\section*{Can I build an oxygen grand-potential hull from static energies at annealing temperatures?}

\textbf{Question.} I am modelling a gate stack that contains a metal M and a semiconductor A and is annealed in O$_2$ between 700 K and 1200 K. I compute one static energy $E_k$ per solid phase, fix $\mu_{\mathrm O}$, and take the lower hull of
\begin{equation}
\phi_k=\frac{E_k-\mu_{\mathrm O}N_{\mathrm O,k}}{N_k-N_{\mathrm O,k}}
\label{eq:phi}
\end{equation}
over the M--A composition. All the temperature dependence sits in $\mu_{\mathrm O}$. Where does this treatment assume that the solids do not vibrate, and how far do the oxidation steps move if they do?

\bigskip
\textbf{Answer.} The assumption enters when $E_k$ replaces the Gibbs energy $G_k(T)$. Dropping it keeps the staircase but moves the steps. In the model stack below, one step moves by −0.0607 eV at 700 K and by −0.275 eV at 1200 K.

\subsection*{Where the assumption enters}

Let $N_k$ be the number of atoms in a formula unit of phase $k$, of which $N_{\mathrm O,k}$ are oxygen, and let every solid contain some M or A. The stack exchanges oxygen with the gas but keeps its M and A. At fixed $T$ and $\mu_{\mathrm O}$, equilibrium therefore minimises
\begin{equation}
\Omega=\sum_k m_k\left[G_k(T)-\mu_{\mathrm O}N_{\mathrm O,k}\right]
\label{eq:omega}
\end{equation}
over the amounts $m_k\ge 0$ that conserve M and A. Dividing by the number of non-oxygen atoms turns this into a lower hull over the M--A composition, with $G_k$ in the place of $E_k$ in \eqref{eq:phi}. Setting $G_k=E_k$ is the assumption.

For phases of fixed composition, each assemblage gives a straight line in $\mu_{\mathrm O}$, with slope minus its number of oxygen atoms per non-oxygen atom. The minimum of straight lines is concave and piecewise linear, so the oxygen content rises in steps. This argument holds for $G_k(T)$ as well as for $E_k$. The correction changes the intercepts, and with them the positions of the steps.

\subsection*{The first correction}

Take harmonic solids at fixed volume, and leave out their pressure--volume, electronic and configurational terms. Then $G_k=E_k+F_k$, where $F_k$ is the vibrational free energy. A mode of frequency $\omega$ contributes, with $y=\hbar\omega/k_BT$,
\begin{equation}
k_BT\ln\!\left(2\sinh\frac{y}{2}\right)=k_BT\left[\ln y+\frac{y^2}{24}+\dots\right].
\end{equation}
Zero-point energy is included. In a Debye solid with Debye temperature $\theta_k$, write $y=u\,\theta_k/T$. The weight of $u$ is $3u^2$ on $0<u<1$, so the mean of $\ln u$ is $-1/3$ and the mean of $u^2$ is $3/5$. With three modes per atom,
\begin{equation}
F_k=N_kk_BT\left[3\ln\frac{\theta_k}{T}-1+\frac{3}{40}\left(\frac{\theta_k}{T}\right)^2+\dots\right].
\label{eq:F}
\end{equation}

Now let assemblage $a$ oxidise to assemblage $b$ with the same M and A content. Let $N_a$ and $N_b$ be their total numbers of atoms. All the added atoms are oxygen, so the oxygen gain is $\Delta N=N_b-N_a$. Equal grand potentials give the step position
\begin{equation}
\mu^*=\frac{E_b-E_a}{\Delta N}+\delta\mu,\qquad
\delta\mu=\frac{F_b-F_a}{\Delta N}.
\label{eq:step}
\end{equation}
Define the mean Debye temperature of an assemblage by averaging $\ln\theta_k$ over its atoms. The logarithmic and constant terms of \eqref{eq:F} then give
\begin{equation}
\delta\mu\simeq k_BT\left[3\ln\frac{\theta_b}{T}-1+\frac{3N_a}{\Delta N}\ln\frac{\theta_b}{\theta_a}\right].
\label{eq:shift}
\end{equation}
The first two terms are the vibrational free energy of an added oxygen atom in a solid with Debye temperature $\theta_b$. The last term accounts for the change in mean Debye temperature from $\theta_a$ to $\theta_b$, and vanishes if the two are equal.

To turn the shift into a pressure, treat O$_2$ as an ideal gas:
\begin{equation}
\mu_{\mathrm O}=\frac12\left[h(T)-Ts(T)+k_BT\ln\frac{p}{p^\circ}\right],
\end{equation}
where $h$ and $s$ are the enthalpy and entropy per molecule at the reference pressure $p^\circ$. Measure $h$ from the static energy of the molecule, and $\mu_{\mathrm O}$ from half that energy. If $p_E$ is the step pressure found from static energies and $p^*$ the corrected one, then $h$ and $s$ cancel at fixed $T$:
\begin{equation}
\log_{10}\frac{p^*}{p_E}=\frac{2\,\delta\mu}{k_BT\ln 10}.
\label{eq:p}
\end{equation}

\subsection*{How large it is in the stack}

The following parameters are assumed and define a model stack. Energies are per formula unit, relative to M, A and static O$_2$.

\begin{center}
\begin{tabular}{lcc}
Phase & $-E_k$ (eV) & $\theta_k$ (K)\\
\hline
M & 0 & 300\\
A & 0 & 600\\
MA & 1 & 400\\
MO$_2$ & 6 & 500\\
AO$_2$ & 4 & 700\\
MAO$_4$ & 10.06 & 620
\end{tabular}
\end{center}

Consider equal amounts of M and A. On the static hull, the first step is
\begin{equation}
\mathrm{MA}+\mathrm{O_2}\longrightarrow\mathrm{MO_2}+\mathrm{A}
\end{equation}
at $\mu_{\mathrm O}=$ −2.50 eV. Here $N_a=2$ and $\Delta N=2$, while $\theta_a=$ 400 K and $\theta_b=$ 523 K. The table compares \eqref{eq:shift} with the complete Debye free energy, whose shift is also used for the pressure ratio.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\delta\mu$ from \eqref{eq:shift} (eV) & $\delta\mu$, complete Debye (eV) & $\log_{10}(p^*/p_E)$\\
\hline
700 & −0.0643 & −0.0607 & −0.874\\
1200 & −0.277 & −0.275 & −2.31
\end{tabular}
\end{center}

The shifts are negative, so the model stack oxidises at a lower oxygen pressure than the static hull predicts. At 1200 K, for any $\mu_{\mathrm O}$ between −2.78 eV and −2.50 eV, the static hull gives MA while the corrected hull gives MO$_2$ + A. There the missing vibrations change the predicted phases.

The corrected step falls further below the static one as the temperature rises, so the range of $\mu_{\mathrm O}$ in which the two hulls disagree widens. The figure shows the position of this first step between 700 K and 1200 K from the complete Debye free energy, for equal amounts of M and A, with the static energies and Debye temperatures of the model stack held fixed. Between the two lines the static hull gives MA and the corrected hull gives MO$_2$ + A.

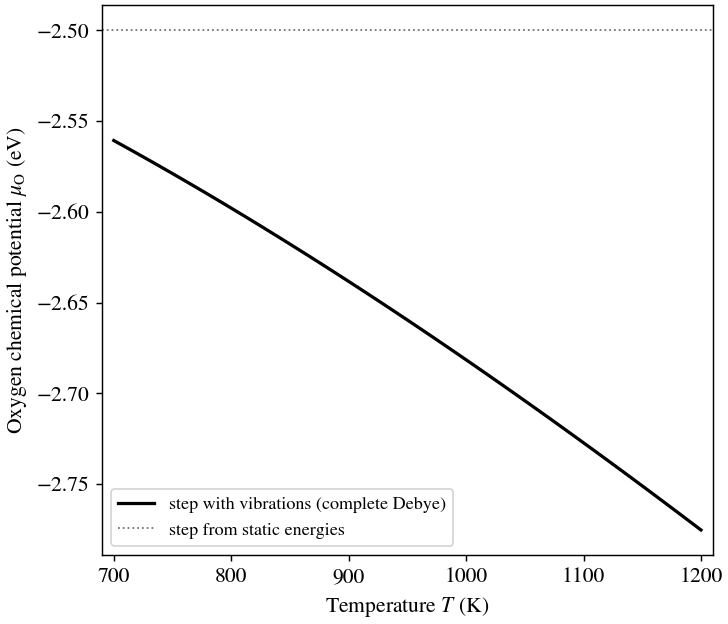

\subsection*{A change that no choice of $\mu_{\mathrm O}$ can undo}

Compare MAO$_4$ with MO$_2$ + AO$_2$. Both sides contain four oxygen atoms, so $\mu_{\mathrm O}$ cancels from their difference. The logarithmic term of \eqref{eq:F} leaves
\begin{equation}
\Delta G\simeq-\varepsilon+9k_BT\ln\frac{\theta_{\mathrm{MAO_4}}^2}{\theta_{\mathrm{MO_2}}\theta_{\mathrm{AO_2}}},
\label{eq:flip}
\end{equation}
where $\Delta G$ is the Gibbs energy of MAO$_4$ minus that of the two oxides, and $\varepsilon=$ 0.06 eV is its static stabilisation. The logarithm is positive for the assumed Debye temperatures. Equation \eqref{eq:flip} changes sign at 825 K, inside the annealing range. Above that temperature MAO$_4$ lies above the mixture of oxides at every $\mu_{\mathrm O}$, although the static hull keeps it stable at high $\mu_{\mathrm O}$. The complete Debye free energy also favours MAO$_4$ at 700 K and the two oxides at 1200 K.

So build the hull from $E_k+F_k(T)$ at each annealing temperature. A single static diagram cannot represent this model over the whole range, because both its step positions and its list of stable phases depend on temperature.